## Question

**Mott threshold for a grid of Al islands: do I insert $e^2/2C$ or $e^2/C$?**

I model a square grid of normal-state aluminium islands on an oxide above a grounded metal plane. All parameters are assumed: square islands of side 20 nm, oxide thickness 2.5 nm, relative permittivity 4, and on each island one half-filled shell of $N=$ 8 degenerate levels (spin included). Electrons hop between neighbouring islands with amplitude $t=$ 1 meV and keep their level index.

The charging energy $E_C=e^2/2C$ comes out as 14.1 meV. The slave-rotor threshold is quoted as $4N|\bar\epsilon|$, which here is 25.9 meV. Is my grid a metal? Where does the threshold come from, and why does the Gutzwiller approximation give $4(N+2)|\bar\epsilon|$?

## Answer

The energy to compare with $4N|\bar\epsilon|$ is $U=e^2/C=2E_C$. For your grid that is 28.3 meV, so slave-rotor mean-field theory gives an insulator. The six problems below build this up.

**Conventions.** There are $N$ flavours $\alpha$ per site, $N$ is even, and the temperature is zero. The Hamiltonian is

$$H=-t\sum_{\langle ij\rangle,\alpha}\left(c^\dagger_{i\alpha}c_{j\alpha}+\text{h.c.}\right)+\frac U2\sum_i\left(n_i-\frac N2\right)^2 .$$

The lattice is bipartite and half filled, and the states considered are uniform and flavour-symmetric. $\bar\epsilon<0$ is the kinetic energy per site **and per flavour** of the half-filled Fermi sea at $U=0$.

---

### Problem 1: Split the electron

Let $L=-i\,\partial/\partial\theta$ act on a $2\pi$-periodic angle. Show that $c^\dagger_\alpha=f^\dagger_\alpha e^{i\theta}$ represents the electron if $L=\sum_\alpha(f^\dagger_\alpha f_\alpha-\tfrac12)$.

**Solution.** The eigenstates of $L$ are $e^{i\ell\theta}$ with integer $\ell$, and

$$L\,e^{i\theta}e^{i\ell\theta}=(\ell+1)\,e^{i\theta}e^{i\ell\theta}.$$

So $e^{i\theta}$ raises $L$ by one, while $f^\dagger_\alpha$ raises $\sum_\alpha f^\dagger_\alpha f_\alpha$ by one. Their product preserves the constraint. The annihilator is $c_\alpha=f_\alpha e^{-i\theta}$, and since the phases commute with the fermions and cancel,

$$\{c_\alpha,c^\dagger_\beta\}=\{f_\alpha,f^\dagger_\beta\}=\delta_{\alpha\beta}.$$

Each occupation pattern of the $f$ levels fixes one value of $L$, so the constrained space has as many states as the electron's. On it the interaction is $(U/2)L^2$: the rotor carries the charge.

---

### Problem 2: Decouple

Use a product of a fermion state and one identical rotor state per site, and impose the constraint on average. Find the energy per site, the rotor Hamiltonian and the quasiparticle weight $Z$.

**Solution.** Choose the origin of $\theta$ such that $m=\langle e^{i\theta}\rangle=\langle\cos\theta\rangle\ge0$. On a bond,

$$\langle c^\dagger_{i\alpha}c_{j\alpha}\rangle=m^2\langle f^\dagger_{i\alpha}f_{j\alpha}\rangle .$$

The fermions therefore see the hopping $m^2t$. Rescaling the hopping leaves the half-filled Fermi sea unchanged, so for every $m>0$

$$\mathcal E=-N|\bar\epsilon|\,m^2+\frac U2\langle L^2\rangle .$$

A multiplier $h$ for the average constraint adds $hL$ to the rotor Hamiltonian. At half filling the symmetry $\theta\to-\theta$, $L\to-L$ gives $\langle L\rangle=0$ at $h=0$, which matches the half-filled $f$ band. Varying the rotor state in $\mathcal E$ gives

$$H_\theta=\frac U2L^2+K\cos\theta,\qquad K=2N\bar\epsilon\,m=-2N|\bar\epsilon|\,m .$$

The factor 2 is the derivative of $m^2$. A minimum of $\mathcal E$ is a ground state of its own $H_\theta$: since $-m^2$ is concave, it lies below its tangent, and any state that lowered $\langle H_\theta\rangle$ would lower $\mathcal E$ too.

For $i\ne j$ the electron correlator is $m^2$ times that of the $f$ fermions, while on site both equal $\tfrac12$. The momentum distribution is thus

$$n_{\mathbf k}=m^2n^f_{\mathbf k}+\tfrac12(1-m^2).$$

Its jump at the Fermi surface is $Z=m^2=\langle\cos\theta\rangle^2$.

---

### Problem 3: Find the threshold

Compute $m$ to first order in $K$ and obtain $U_c$. Then show that no metallic minimum exists for $U>U_c$.

**Solution.** At $K=0$ the ground state is $\ell=0$. The cosine connects it to $\ell=\pm1$ with matrix element $\tfrac12$, at the cost $U/2$. With $a_\ell$ the rotor amplitudes,

$$a_{\pm1}=-\frac{K/2}{U/2}=-\frac KU,\qquad m=a_0a_1+a_{-1}a_0=-\frac{2K}U .$$

Inserting $K=-2N|\bar\epsilon|m$ gives $m=(4N|\bar\epsilon|/U)\,m$. A solution with infinitesimal $m\neq0$ requires

$$\boxed{U_c=4N|\bar\epsilon|}$$

To see which side is metallic, put $x=-K/U$. The state above has $m=2x$ and $\langle L^2\rangle=2x^2$ to leading order, so

$$\mathcal E=(U-4N|\bar\epsilon|)\,x^2 .$$

For $U<U_c$ this is below the insulator's $\mathcal E=0$, and the insulator is unstable.

For the other side, consider any normalised rotor state. In $m\le\sum_\ell|a_\ell||a_{\ell+1}|$, each bond joins a site $\ell\ne0$ to its neighbour nearer zero. Multiply and divide each term by $|\ell|$ and apply the Cauchy–Schwarz inequality:

$$m^2\le\langle L^2\rangle\,S,\qquad S=2|a_0|^2+\sum_{k\ge2}\frac{|a_{k-1}|^2+|a_{1-k}|^2}{k^2}\le2 .$$

Hence $\langle L^2\rangle\ge m^2/2$ and

$$\mathcal E\ge\tfrac14(U-U_c)\,m^2 .$$

For $U>U_c$ every state with $m\ne0$ has positive energy, so the minimum is the insulator with $m=0$ and $Z=0$.

---

### Problem 4: How does $Z$ vanish?

Find $Z$ to leading order in $1-u$, where $u=U/U_c<1$.

**Solution.** First, the minimum must approach $\ell=0$ continuously. The sum in Problem 3 obeys $S\le2-\tfrac74(1-|a_0|^2)$. A metallic minimum has $\mathcal E\le0$, which means $2u\langle L^2\rangle\le m^2$. Together these give

$$1-|a_0|^2\le\tfrac87(1-u).$$

As $u\to1$ the weight outside $\ell=0$ vanishes, and $m$ and $x$ vanish with it. An expansion in $x$ therefore describes the minimum.

Write the ground-state energy of $H_\theta$ as $U\varepsilon$ and scale the amplitudes to $a_0=1$, with $a_{-\ell}=a_\ell$. Then

$$\left(\frac{\ell^2}2-\varepsilon\right)a_\ell=\frac x2\,(a_{\ell+1}+a_{\ell-1}).$$

- $\ell=0$ gives $\varepsilon=-x\,a_1$.
- $\ell=2$ gives $a_2=x^2/4$ to leading order.
- $\ell=1$ gives $a_1=x\,\dfrac{1+x^2/4}{1+2x^2}=x-\tfrac74x^3$ up to order $x^3$.

Therefore $\varepsilon=-x^2+\tfrac74x^4$, and the Hellmann–Feynman theorem yields

$$m=-\frac{d\varepsilon}{dx}=2x-7x^3 .$$

Self-consistency reads $x=2N|\bar\epsilon|m/U=m/(2u)$, or $m=2ux$. Equating the two expressions for $m$ gives $x^2=\tfrac27(1-u)$, and to leading order

$$Z=m^2=\frac87\left(1-\frac U{U_c}\right).$$

The transition is continuous in this mean-field theory.

---

### Problem 5: Why does Gutzwiller give $N+2$?

Find the interaction at which the insulator becomes unstable in the Gutzwiller approximation, with $N=2M$.

**Solution.** Let $p_\Gamma$ be the probability of the local configuration $\Gamma$. For flavour-symmetric, diagonal local weights at filling $n$ per flavour, the Gutzwiller approximation multiplies the hopping by $Z=z^2$ with

$$z=\frac1{\sqrt{n(1-n)}}\sum_{\Gamma\not\ni\alpha}\sqrt{p_\Gamma\,p_{\Gamma\cup\alpha}} .$$

Here $n=\tfrac12$, so the prefactor is 2. Near the insulator let the charges $M\pm1$ each have total probability $\eta^2$, which leaves $1-2\eta^2$ for charge $M$. More distant charges enter $z$ through products of two small amplitudes, which are of higher order.

The step $M\to M+1$ has $\binom{2M-1}{M}$ terms. Each configuration carries its charge's probability divided by the number of configurations of that charge, so the step's weight is

$$\frac{2\binom{2M-1}{M}}{\sqrt{\binom{2M}{M}\binom{2M}{M+1}}}=\sqrt{\frac{M+1}M} .$$

The step $M-1\to M$ has the same weight by particle-hole symmetry. Hence

$$z=2\eta\sqrt{1-2\eta^2}\,\sqrt{\frac{M+1}M},\qquad \mathcal E=\left[U-4N|\bar\epsilon|\,\frac{M+1}M\right]\eta^2$$

to order $\eta^2$ in the energy. The bracket changes sign at

$$U_c^{\rm G}=4(N+2)|\bar\epsilon| .$$

The rotor's $e^{i\theta}$ links neighbouring charges with weight 1, whereas counting fermion configurations gives $\sqrt{(N+2)/N}$. The ratio $U_c/U_c^{\rm G}=N/(N+2)$ tends to 1 at large $N$. At fixed $\bar\epsilon$ the difference stays at $8|\bar\epsilon|$.

---

### Problem 6: Your aluminium islands

Evaluate $\bar\epsilon$ for the square grid, then decide between metal and insulator.

**Solution.** *Premises.* The other levels of each island keep a fixed occupation. The plane is biased so that the charging energy is lowest at half filling of the shell. Capacitance between islands is set to zero, and the island-to-plane capacitance is that of a parallel-plate capacitor without fringe fields.

**Band energy.** With lattice constant 1, the dispersion is $\epsilon_{\mathbf k}=-2t(\cos k_x+\cos k_y)$. In the quadrant $0<k_x,k_y<\pi$ the filled states are those with $k_y<\pi-k_x$. The four quadrants contribute equally, so

$$\bar\epsilon=-\frac{2t}{\pi^2}\int_0^\pi dk_x\int_0^{\pi-k_x}dk_y\,(\cos k_x+\cos k_y)=-\frac{8t}{\pi^2} .$$

For the assumed hopping, $|\bar\epsilon|=$ 0.811 meV.

**Charging energy.** An excess of $L$ electrons costs $(eL)^2/2C$. Matching this to $(U/2)L^2$ gives

$$U=\frac{e^2}C=2E_C,\qquad C=\frac{\kappa\varepsilon_0s^2}d ,$$

where $s$ is the side, $d$ the oxide thickness and $\kappa$ the relative permittivity. Written in terms of $E_C$, the threshold is $E_C=2N|\bar\epsilon|$.

| Quantity | Value (meV) |
|---|---|
| $E_C=e^2/2C$ | 14.1 |
| $U=e^2/C$ | 28.3 |
| $U_c=4N\lvert\bar\epsilon\rvert$, slave rotor | 25.9 |
| $U_c^{\rm G}=4(N+2)\lvert\bar\epsilon\rvert$, Gutzwiller | 32.4 |

Since $U>U_c$, the slave-rotor answer is **insulator**. Comparing $E_C$ itself with $4N|\bar\epsilon|$ would have reversed the verdict. Your $U$ also lies below $U_c^{\rm G}$, so in the Gutzwiller approximation the insulator is unstable at these parameters: your grid sits in the window where the two approximations disagree.

The line for $U$ reaches the slave-rotor threshold at half the oxide thickness that the line for $E_C$ needs. Both energies are drawn against $d$ for islands of side 20 nm with $\kappa=$ 4, and the horizontal thresholds are those for $N=$ 8 and $t=$ 1 meV. At your thickness of 2.5 nm, marked by the vertical line, $U$ lies between the two thresholds, while $E_C$ lies below both.

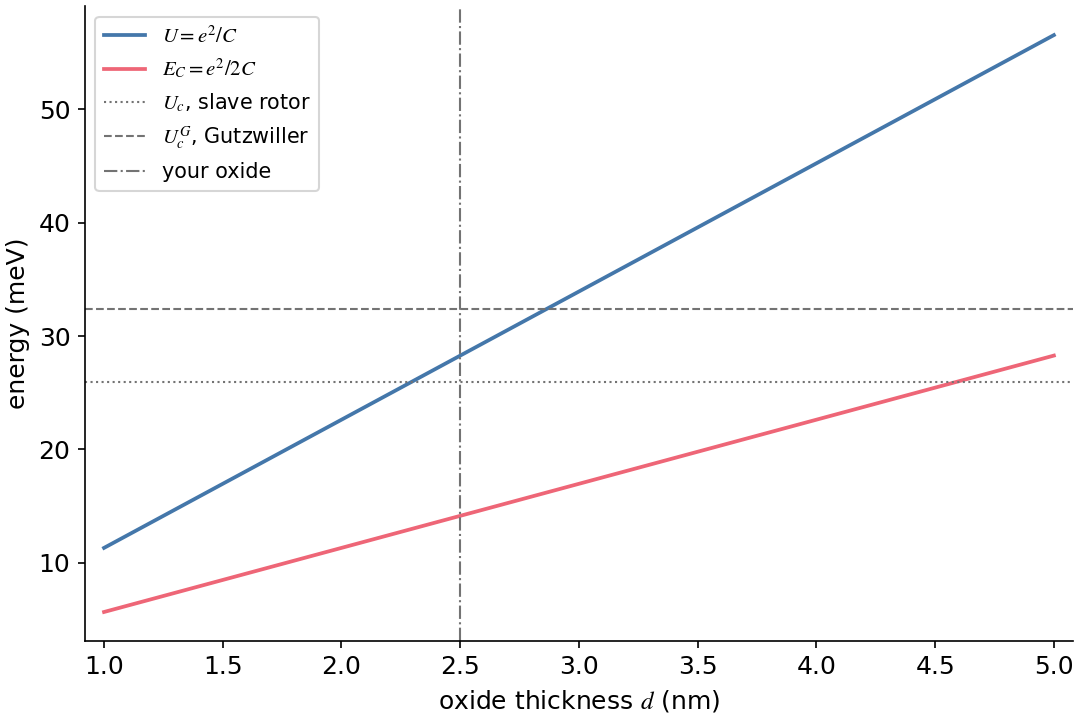

**Critical oxide thickness.** $U$ is proportional to $d$, because a closer plane increases $C$. Setting $U=U_c$ gives

$$d_c=\frac{4N|\bar\epsilon|\,\kappa\varepsilon_0s^2}{e^2},$$

which is 2.29 nm for your grid. The Gutzwiller threshold corresponds to 2.87 nm.

With an assumed thinner oxide of 2.25 nm and all else unchanged, $U/U_c=d/d_c=$ 0.981. The grid is then metallic in slave-rotor theory, and the leading-order formula of Problem 4 gives $Z=$ 0.0217.

These verdicts belong to the model grid with its assumed shell, hopping and geometry; no measured property of aluminium enters them.